Remove one 1s electron from a zinc atom and leave all other shells full. The electron that remains can be spin-up, spin-down, or, in a density-functional calculation, divided between the two channels with occupations $f_\uparrow=(1+s)/2$ and $f_\downarrow=(1-s)/2$. Without a magnetic field or relativistic terms, the two pure cases have equal energy. A divided electron stands for a statistical mixture of them, so its energy should not depend on $s$.

To test exchange against this requirement, keep the 1s orbital fixed and draw its Hartree self-repulsion as a square. Both sides represent the same electron, since its charge density enters the energy twice. The full area is $J/2$, where $J$ is the Coulomb repulsion of the 1s density with itself.

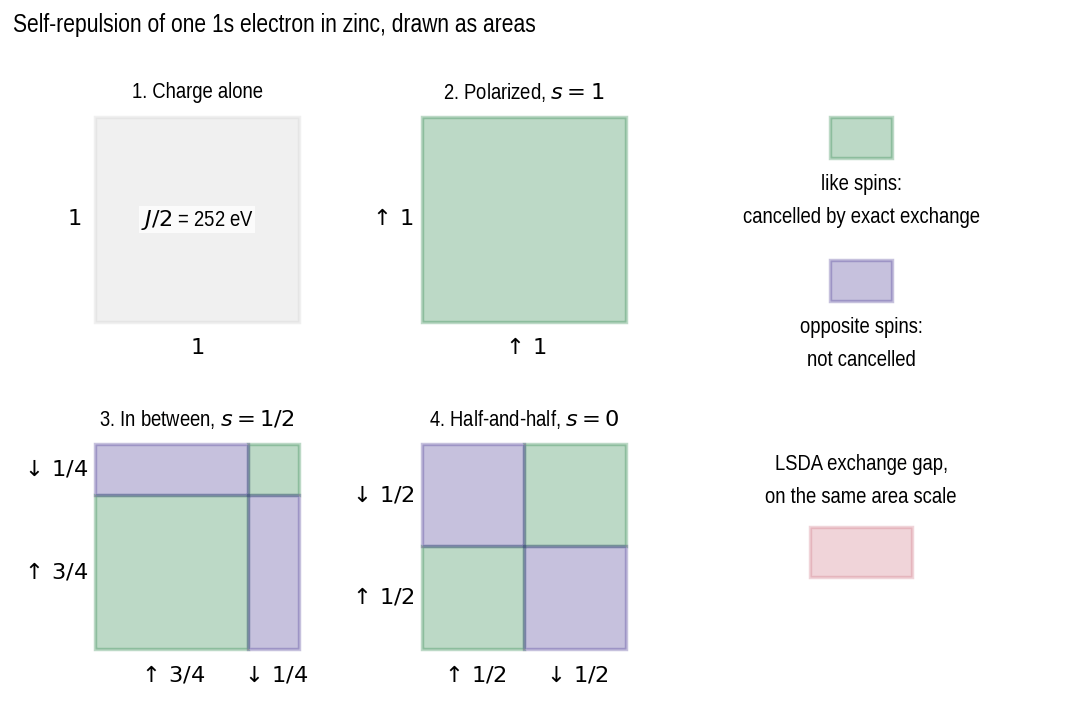

Panel 1 knows only charge, and its area is the same for every $s$. Panel 2 adds spin: the electron meets only its own spin, and exact exchange cancels the whole square.

In panel 3 a quarter of the electron has changed spin. Each side is now cut, and the products of unlike occupations appear as two violet strips. The usual single-determinant exchange formula, given these fractional occupations, cannot reach them. What survives is

$$2f_\uparrow f_\downarrow\,\frac J2=\frac J4\,(1-s^2).$$

Panel 4 moves a second quarter across. Compare the violet gained in this step with that gained in the first: the quadratic law makes the first step three times as costly. At $s=0$ the violet area amounts to 126 eV, all of it *fractional-spin error*.

The pink rectangle shows the corresponding rise from $s=1$ to $s=0$ in local (LSDA) exchange, with the orbitals again fixed. Count how many such rectangles would fill the violet of panel 4, and divide 126 eV by that number to obtain the LSDA gap. Exact exchange thus frees the polarized electron from self-repulsion, yet violates the equality of panels 2 and 4 more severely than LSDA does. Mixing some of it into LSDA, as a hybrid functional does, widens the gap.